# Demagnetisation time of a free moment from rotational spin diffusion

**Result.** A classical moment of fixed magnitude $\mu$ and Gilbert damping $\alpha>0$ is coupled to a white-noise bath at constant temperature $T$. No exchange, anisotropy or applied field acts on it. The ensemble mean of its direction $\mathbf m$ then obeys

$$\langle\mathbf m\rangle(t)=\langle\mathbf m\rangle(0)\,e^{-t/\tau},\qquad \tau=\frac{\mu\,(1+\alpha^2)}{2\alpha\gamma k_BT}.$$

At equal $\alpha$, $\gamma$ and $T$, the larger moment loses its order more slowly. When $\gamma$ differs between elements, the angular momentum $\mu/\gamma$ takes the place of $\mu$ in this comparison.

**Conventions.** The unit vector $\mathbf m$ points along the magnetic moment, $\gamma=g\mu_B/\hbar>0$, and fields are in tesla. The motion follows Gilbert's equation

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm tot}+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf B_{\rm tot}=\mathbf B+\mathbf b(t).$$

The thermal field $\mathbf b$ is Gaussian with zero mean and

$$\langle b_i(t)b_j(t')\rangle=2D\,\delta_{ij}\,\delta(t-t').$$

Products with $\mathbf b$ are read in the Stratonovich sense, so the ordinary rules of calculus apply. The strength $D$ does not depend on $\mathbf B$. The sublattice magnetisation is proportional to $\langle\mathbf m\rangle$, since all moments of one element are taken as identical.

The proof has four steps: an explicit equation of motion, the decay rate for given noise, the noise strength from thermal equilibrium, and the time constant. A bound on the effect of a residual exchange field and an application follow.

## Problem 1. Explicit equation of motion

Show that Gilbert's equation is equivalent to

$$\dot{\mathbf m}=-\kappa\left[\mathbf m\times\mathbf B_{\rm tot}+\alpha\,\mathbf m\times(\mathbf m\times\mathbf B_{\rm tot})\right],\qquad \kappa=\frac{\gamma}{1+\alpha^2}.$$

**Solution.** Both terms on the right of Gilbert's equation are perpendicular to $\mathbf m$. Hence $\mathbf m\cdot\dot{\mathbf m}=0$, and the length of $\mathbf m$ stays 1. It follows that

$$\mathbf m\times(\mathbf m\times\dot{\mathbf m})=\mathbf m(\mathbf m\cdot\dot{\mathbf m})-\dot{\mathbf m}=-\dot{\mathbf m}.$$

Taking the cross product of $\mathbf m$ with Gilbert's equation therefore gives

$$\mathbf m\times\dot{\mathbf m}=-\gamma\,\mathbf m\times(\mathbf m\times\mathbf B_{\rm tot})-\alpha\dot{\mathbf m}.$$

Insert this into the damping term and collect $\dot{\mathbf m}$:

$$(1+\alpha^2)\dot{\mathbf m}=-\gamma\left[\mathbf m\times\mathbf B_{\rm tot}+\alpha\,\mathbf m\times(\mathbf m\times\mathbf B_{\rm tot})\right].$$

Division by $1+\alpha^2$ gives the explicit form. The matrix $1-\alpha\,\mathbf m\times$ that multiplies $\dot{\mathbf m}$ in Gilbert's equation is invertible, because $\mathbf m\times$ is a real antisymmetric matrix with purely imaginary eigenvalues. The solution for $\dot{\mathbf m}$ is thus unique, and the two forms are equivalent.

## Problem 2. Decay rate for given noise strength

Let $\mathbf B=0$. Show that

$$\frac{d\langle\mathbf m\rangle}{dt}=-2D_r\langle\mathbf m\rangle,\qquad D_r=\frac{\gamma^2D}{1+\alpha^2}.$$

**Solution.** Let $\mathbf e_j$ be the Cartesian unit vectors and $m_j=\mathbf m\cdot\mathbf e_j$. Problem 1 gives $\dot{\mathbf m}=\sum_j\mathbf g_j b_j$ with

$$\mathbf g_j=-\kappa\left[\mathbf m\times\mathbf e_j+\alpha(m_j\mathbf m-\mathbf e_j)\right].$$

For Stratonovich noise of the stated strength, the mean obeys

$$\frac{d\langle\mathbf m\rangle}{dt}=D\Big\langle\sum_j(\mathbf g_j\cdot\nabla)\mathbf g_j\Big\rangle.$$

The derivative of $\mathbf g_j$ along a vector $\mathbf v$ is

$$-\kappa\left[\mathbf v\times\mathbf e_j+\alpha\left(m_j\mathbf v+(\mathbf v\cdot\mathbf e_j)\mathbf m\right)\right].$$

With $\mathbf v=\mathbf g_j$, three sums are needed. The identity $(\mathbf m\times\mathbf e_j)\times\mathbf e_j=m_j\mathbf e_j-\mathbf m$ sums to $-2\mathbf m$, and $\sum_jm_j\,\mathbf m\times\mathbf e_j=\mathbf m\times\mathbf m=0$. Therefore

$$\sum_j\mathbf g_j\times\mathbf e_j=2\kappa\mathbf m,\qquad \sum_jm_j\mathbf g_j=0,\qquad \sum_j\mathbf g_j\cdot\mathbf e_j=2\alpha\kappa.$$

The last value comes from $-\kappa\alpha(1-3)$. Together,

$$\sum_j(\mathbf g_j\cdot\nabla)\mathbf g_j=-\kappa\left[2\kappa\mathbf m+2\alpha^2\kappa\mathbf m\right]=-2\kappa^2(1+\alpha^2)\mathbf m.$$

Since $\kappa^2(1+\alpha^2)=\gamma^2/(1+\alpha^2)$, multiplication by $D$ gives the stated rate.

## Problem 3. Noise strength from thermal equilibrium

Show that the bath leads to the Boltzmann distribution of a moment in a constant field $\mathbf B=B\mathbf e_z$, $B\neq0$, if

$$D=\frac{\alpha k_BT}{\gamma\mu},\qquad\text{so that}\qquad D_r=\frac{\alpha\gamma k_BT}{\mu(1+\alpha^2)},$$

and that no other value of $D$ does so.

**Solution.** Put $u=m_z$. The field contributes to $\dot u$ the term

$$-\kappa\alpha B(u^2-1)=\kappa\alpha B(1-u^2),$$

because the precession term has no $z$ component. By Problem 2, the noise contributes the mean drift $-2D_ru$.

The spread of $u$ requires $\sum_j(\mathbf g_j\cdot\mathbf e_z)^2$. The vectors $\mathbf m\times\mathbf e_z$ and $u\mathbf m-\mathbf e_z$ are perpendicular, and each has squared length $1-u^2$. The sum is therefore $\kappa^2(1+\alpha^2)(1-u^2)$, and the diffusion coefficient of $u$ is $D_r(1-u^2)$.

The probability density $p(u,t)$ obeys $\partial_tp=-\partial_uJ$ with the current

$$J=\left[\kappa\alpha B(1-u^2)-2D_ru\right]p-\partial_u\left[D_r(1-u^2)p\right]=(1-u^2)\left[\kappa\alpha Bp-D_r\,\partial_up\right].$$

The energy is $-\mu Bu$, and equal intervals of $u$ cover equal areas of the sphere. The Boltzmann density is thus $p\propto e^{\mu Bu/k_BT}$, for which

$$J=(1-u^2)\,Bp\left[\kappa\alpha-\frac{D_r\mu}{k_BT}\right].$$

A stationary density needs a current independent of $u$. This current vanishes at $u=\pm1$, so it must vanish everywhere, and the bracket must be zero. Hence $D_r=\kappa\alpha k_BT/\mu$, which is the stated $D_r$. The relation $D=(1+\alpha^2)D_r/\gamma^2$ then gives $D$.

## Problem 4. The time constant

Prove the result stated at the head. Show also that $\tau$ falls with rising damping for $0<\alpha<1$.

**Solution.** The equation of Problem 2 is linear with a constant coefficient. Its solution is $\langle\mathbf m\rangle(0)e^{-2D_rt}$ for any initial distribution of directions. With $D_r$ from Problem 3,

$$\tau=\frac{1}{2D_r}=\frac{\mu(1+\alpha^2)}{2\alpha\gamma k_BT}.$$

At fixed $\alpha$, $\gamma$ and $T$ this is proportional to $\mu$. With $\mu=n\mu_B$ and $\gamma=g\mu_B/\hbar$ it becomes

$$\tau=\frac{n}{g}\,\frac{\hbar(1+\alpha^2)}{2\alpha k_BT},$$

which contains the moment through the angular momentum $\mu/\gamma=n\hbar/g$. The damping enters through $\alpha+1/\alpha$, whose derivative $1-1/\alpha^2$ is negative for $0<\alpha<1$.

## Problem 5. Bound on the effect of a residual exchange field

Let an exchange field $B(t)$ along $+z$ satisfy $0\le\mu B(t)\le\varepsilon k_BT$. Show that

$$0\le\langle u\rangle(t)-\langle u\rangle(0)e^{-t/\tau}\le\frac{\varepsilon}{2}\left(1-e^{-t/\tau}\right).$$

**Solution.** Let $\xi(t)=\mu B(t)/k_BT$. By Problem 3, $\kappa\alpha B=D_r\xi=\xi/2\tau$. The mean of the drift of $u$ gives

$$\tau\frac{d\langle u\rangle}{dt}=-\langle u\rangle+\frac{\xi}{2}\left(1-\langle u^2\rangle\right).$$

Integration with the factor $e^{t/\tau}$ yields

$$\langle u\rangle(t)-\langle u\rangle(0)e^{-t/\tau}=\int_0^t\frac{e^{-(t-s)/\tau}}{\tau}\,\frac{\xi(s)}{2}\left(1-\langle u^2\rangle(s)\right)ds.$$

Since $0\le1-\langle u^2\rangle\le1$ and $0\le\xi\le\varepsilon$, the integrand lies between zero and $\varepsilon e^{-(t-s)/\tau}/2\tau$. Integrating these limits gives the bound. For $\varepsilon\to0$ the free decay is recovered.

## Problem 6. Terbium moments with enhanced local damping

A ferrimagnetic memory layer is modelled by two kinds of moment in a bath held at an assumed 1000 K. The terbium moments have the given local damping $\alpha=$ 0.1, an assumed magnitude of 9 $\mu_B$ and an assumed $g=$ 1.5. The partner moments have an assumed magnitude of 2 $\mu_B$, an assumed $g=$ 2 and an assumed damping of 0.01.

Find the two demagnetisation times without exchange, and decide which kind loses its order first. Then bound the terbium order at $t=\tau$ for full initial alignment along $+z$, if an exchange field along $+z$ contributes at most an assumed $\mu B=$ 5 meV.

**Solution.** The terbium moments of the model lose their order first, although they are the larger ones. The formula of Problem 4 gives:

| Moment | $\alpha$ | $\mu/\gamma$ in $\hbar$ | $\tau$ in ps |
|---|---|---|---|
| terbium model | 0.1 | 6 | 0.231 |
| partner | 0.01 | 1 | 0.382 |
| partner with terbium's damping | 0.1 | 1 | 0.0386 |

The last row separates the two influences. At equal damping and temperature, the terbium time is 6 times the partner's, which is the ratio of the angular momenta. With the unequal dampings of the model, the ratio of the times is 0.606. The enhanced damping thus outweighs the larger angular momentum and reverses the order.

The terbium time is compared with the partner's at equal damping, as $\alpha$ varies, and with the partner's at its own fixed damping of 0.01; the temperature is held at 1000 K, and the moments and $g$ factors keep their model values. At equal damping the terbium curve lies above the partner's throughout. Against the partner with its own damping, terbium becomes the faster kind once its $\alpha$ exceeds 0.0602, and the given value lies beyond this crossing.

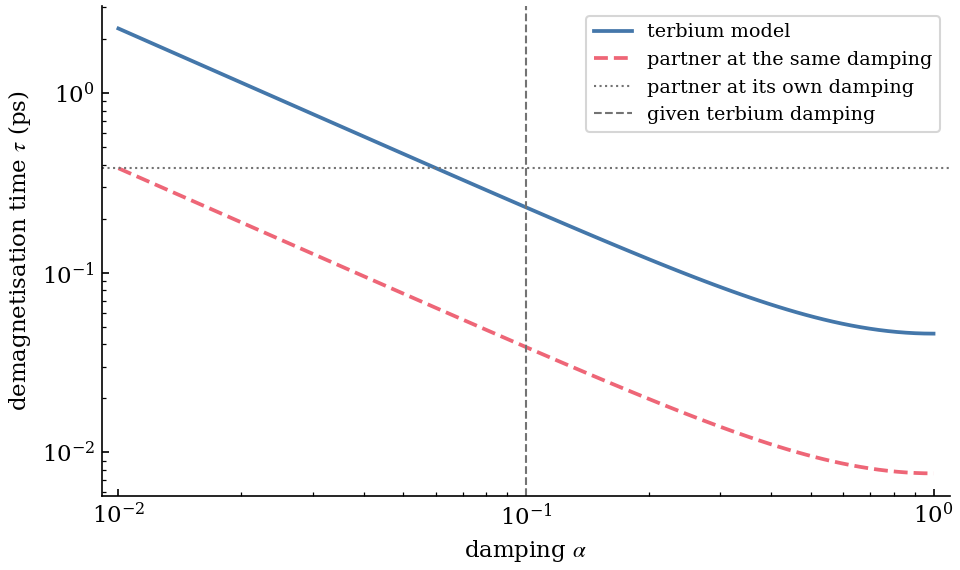

Without exchange, the terbium order falls to one tenth of its initial value after $\tau\ln10=$ 0.533 ps.

For the residual exchange field, $\varepsilon=$ 0.0580. Full initial alignment means $\langle u\rangle(0)=1$. At $t=\tau$, Problem 5 places the remaining order between $e^{-1}=$ 0.368 and

$$e^{-1}+\frac{\varepsilon}{2}\left(1-e^{-1}\right)=\text{0.386}.$$

These times and bounds belong to the model with its assumed moments, $g$ factors, partner damping, temperature and exchange energy.